Put a hydrogen atom at the centre of a sphere with an impenetrable wall, and its ground-state energy rises. Call the rise $D$ and the wall radius $R$. If you want the wall to disturb the atom ten times less, how much further out must it go? Here is the answer from solving the Schrödinger equation, with the nucleus held fixed.

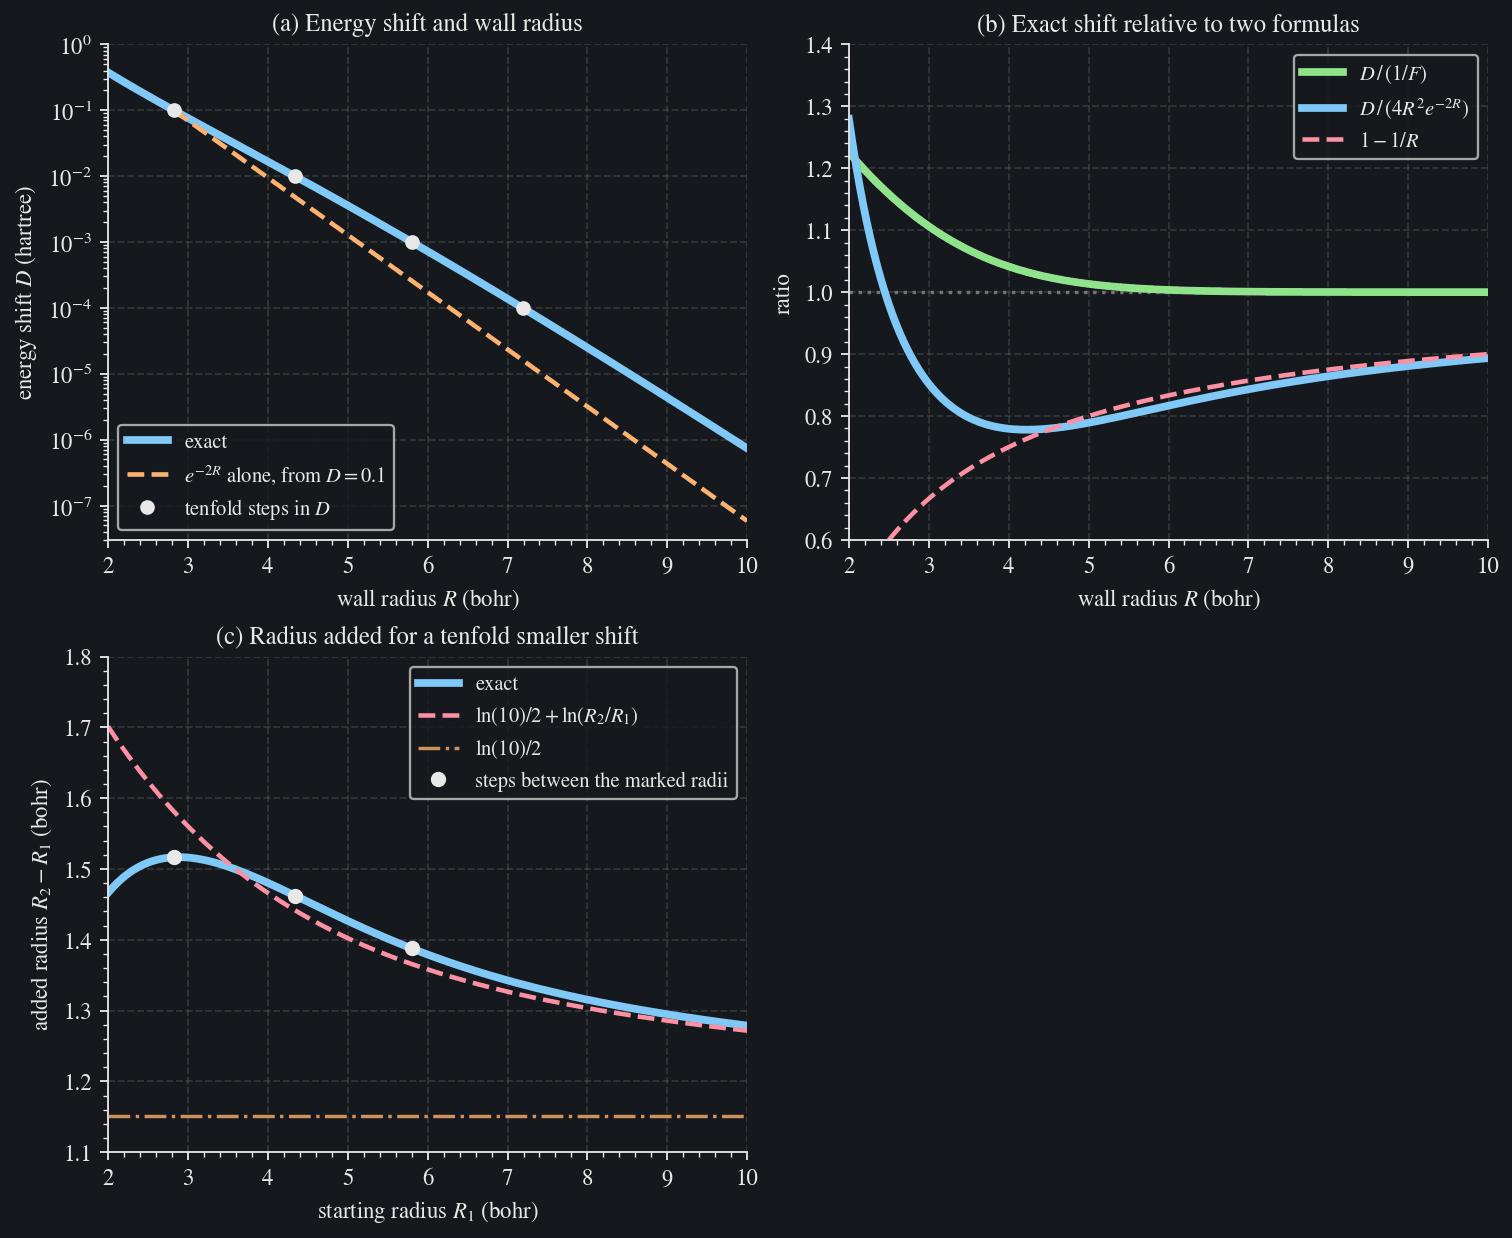

Start in panel (a), at the first white dot. The orange dashed line leaves from there and falls as $e^{-2R}$, the decay of the free atom's density without its prefactor. Now follow both lines to the right edge and measure the vertical gap: the blue curve ends a little more than one decade higher.

That gap has a simple source. Far out, the shift follows the free atom's radial density at the wall:

$$D \approx 4R^2e^{-2R}.$$

Between the dot, near 2.8 bohr, and the edge at 10 bohr, the factor $R^2$ grows by $(10/2.8)^2 \approx 13$. There is your decade and a bit.

The match is better than the formula deserves. In panel (b), the light blue curve shows the exact shift divided by this formula. Compare its height at those same two radii: nearly equal, and clearly below 1. The formula is too large by a similar factor at both ends, so the error cancels when we compare them.

The same cancellation helps with our question. For a tenfold smaller shift, moving the wall from $R_1$ to $R_2$, the formula gives

$$R_2-R_1 \approx \frac{\ln 10}{2}+\ln\frac{R_2}{R_1}.$$

That is the pink dashed curve in panel (c). Find where it crosses the blue one. A wall starting there moves about 1.5 bohr. Take the start and end of that move back to panel (b): they lie on opposite sides of the light blue minimum, at equal heights. The rule is exact there because its two errors are the same.

Now use the figure for an ion it doesn't show: He⁺, one electron around a nucleus of charge 2, with its wall at 4 bohr. Doubling the nuclear charge halves every length and multiplies every energy by four. The factor of four drops out of a tenfold ratio, so only the lengths need converting. Your wall corresponds to 8 bohr in hydrogen. Go to 8 on the horizontal axis of panel (c), read the blue curve, and halve what you find.

You should get about 0.66 bohr. The exponential alone would have given 0.58, and a wall moved only that far would leave you short of the tenfold reduction.